Exponential bottom-up rise in a trench with slow sidewalls

A trench floor that collects catalyst from the sidewalls it buries speeds up as it rises. If the growth speed is linear in the catalyst coverage and the sidewalls stand still, the floor height grows as an exponential minus one until the floor is saturated or reaches the top of the trench. The model used here has three flat faces and a single unknown, the floor height.

The model

A long trench has width w, vertical sidewalls and a flat floor. The deposit is gold and the catalyst is adsorbed lead. The growth law and every rate below are assumed, so the numbers belong to the model and not to a measured bath.

The coverage θ is the adsorbed amount per area divided by its saturation value, so 0 ≤ θ ≤ 1. Height y is measured from the original floor, and time t from the start of growth. The premises are:

1. At t = 0 the floor and both sidewalls carry the same coverage q, with 0 < q < 1.
2. The floor rises at the speed V = v0 + v1 θ, with v0 ≥ 0 and v1 > 0.
3. The sidewalls do not grow. They have kinetics of their own, and the law for V applies to the floor.
4. Catalyst is neither supplied from the solution nor lost. It stays on the growing surface, and what the floor collects spreads evenly over it at once.

Step 1: coverage from a catalyst balance

Take a unit length of trench. The floor has area w and holds the catalyst amount wθ, in units of the saturation density. When the floor rises by dy, it buries a strip of height dy on each of the two sidewalls. Those strips held 2q dy, which passes to the floor:

w dθ = 2q dy

Integration from θ = q at y = 0 gives

θ = q(1 + 2y/w).

This step did not use the growth law. The coverage depends on how far the floor has risen, whatever its speed was on the way.

Step 2: height against time

Inserting the coverage into the growth law gives

dy/dt = v0 + v1 q + (2 v1 q/w) y.

Define the starting speed V0 = v0 + v1 q and the rate k = 2 v1 q/w. The equation dy/dt = V0 + k y with y(0) = 0 has the solution

y = (V0/k)(exp(kt) − 1)
  = (w(v0 + v1 q)/(2 v1 q)) (exp(2 v1 q t/w) − 1).

Differentiation gives the floor speed V = V0 exp(kt). The speed is therefore a pure exponential, while the height is an exponential minus one. For kt ≪ 1 the height reduces to V0 t. At fixed q and v1, halving the trench width doubles k.

Solved for time, the result reads

t = (1/k) ln(1 + k y/V0).

Step 3: the end of the exponential stage

The coverage cannot exceed 1. Setting θ = 1 in Step 1 gives the saturation height

ys = w(1 − q)/(2q).

The speed there is v0 + v1, so V = V0 exp(kt) gives the saturation time

ts = (1/k) ln((v0 + v1)/(v0 + v1 q)).

The exponential stage is completed inside the trench if the trench is deeper than ys.

Numbers for a model gold trench

The trench is 1000 nm wide and 3000 nm deep. The assumed parameters are q = 0.2, v0 = 0.5 nm/s and v1 = 10 nm/s. They give

V0 = 2.50 nm/s
1/k = 250 s
V0/k = 625 nm

The floor then rises as follows:

t = 0: y = 0, θ = 0.2, V = 2.50 nm/s
t = 100 s: y = 307 nm, θ = 0.323, V = 3.73 nm/s
t = 200 s: y = 766 nm, θ = 0.506, V = 5.56 nm/s
t = 300 s: y = 1450 nm, θ = 0.780, V = 8.30 nm/s
t = ts = 359 s: y = ys = 2000 nm, θ = 1, V = 10.5 nm/s

At 300 s a floor that had kept its starting speed would stand at 750 nm. The difference from the listed height is the contribution of the collected catalyst.

Time t runs from the start of growth to saturation in the plot of the floor height y, with w = 1000 nm, q = 0.2, v0 = 0.5 nm/s and v1 = 10 nm/s held fixed. The height first follows the straight line V0 t and then bends upward away from it. At saturation the floor stands at 2000 nm, against 897 nm on the line.

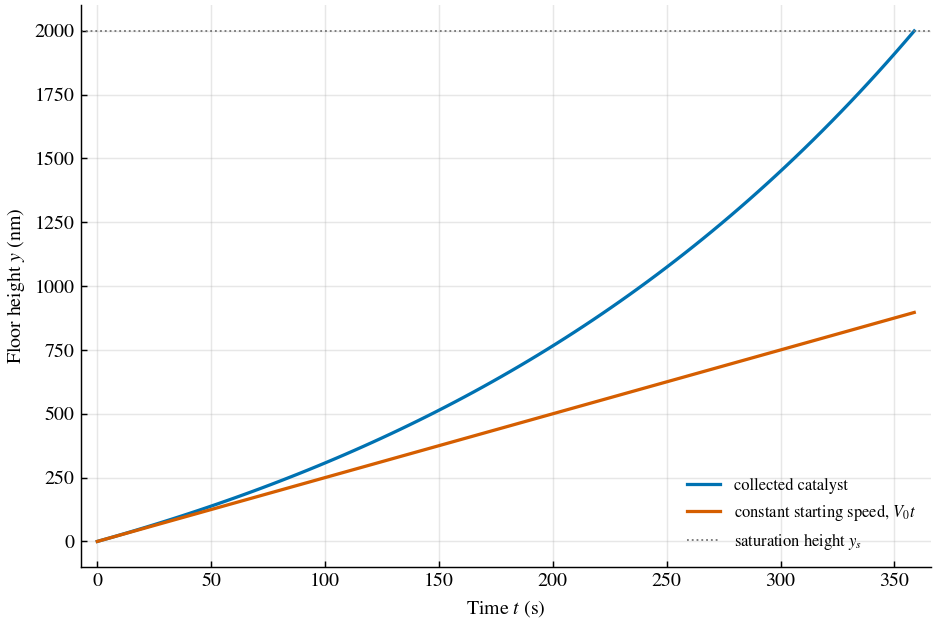

The inverse formula serves for timing. To reach a height of 1000 nm, the floor needs 239 s.

Comparison with the general case of moving sidewalls

Now let each sidewall advance at a constant speed u > 0. The floor width shrinks to

L = w − 2ut.

Premise 3 is replaced by this motion. The other premises stay, and catalyst from the vanishing corner pieces is assigned to the floor. The floor then holds the amount θL, which grows by the catalyst of the buried sidewall strips:

d(θL)/dt = 2q(v0 + v1 θ).

Since dL/dt = −2u, this becomes

L dθ/dt = 2(u + v1 q)θ + 2q v0.

With a = u + v1 q and θ(0) = q, the solution is

θ = q(1 + v0/a)(w/L)^(a/u) − q v0/a.

The right-hand side of the balance is 2q dy/dt, so integrating the balance gives the height directly:

y = (θL − qw)/(2q).

Both formulas hold while L > 0, θ ≤ 1 and the floor is within the depth of the trench. The rise is now governed by a power of w/L. In the limit u → 0 at fixed t, ln(w/L) approaches 2ut/w and a approaches v1 q. The power therefore becomes exp(2 v1 q t/w), and the three-face result returns.

For an assumed sidewall speed u = 0.02 nm/s, the trench has narrowed by 0.80 percent at 200 s. The general formula gives y = 769.9 nm, against 766.0 nm for fixed sidewalls. The height differs by 0.52 percent.

How slow the sidewalls must be

The narrowed fraction of the width is

f = 2ut/w = (u/(v1 q)) kt.

The exponential departs clearly from a straight line when kt is of order one. For f to be small at that time, the sidewalls must satisfy u ≪ v1 q. To keep f small up to saturation, the condition is

(u/(v1 q)) ln((v0 + v1)/(v0 + v1 q)) ≪ 1.

This is why premise 3 gives the sidewalls their own kinetics. If they followed the floor's law at coverage q, their speed would be u = v0 + v1 q, and

f = (1 + v0/(v1 q)) kt ≥ kt.

A small f would then force a small kt, and the height formula would reduce to its linear term V0 t. With the model rates, such sidewalls would meet after w/(2V0) = 200 s, which is earlier than the saturation time ts found for fixed sidewalls.

The result and its premises

For a linear floor law, equal initial coverage on all three faces, conserved catalyst and sidewalls at rest:

θ = q(1 + 2y/w)
y = (w(v0 + v1 q)/(2 v1 q)) (exp(2 v1 q t/w) − 1)
valid for 0 ≤ y ≤ w(1 − q)/(2q), within the depth of the trench.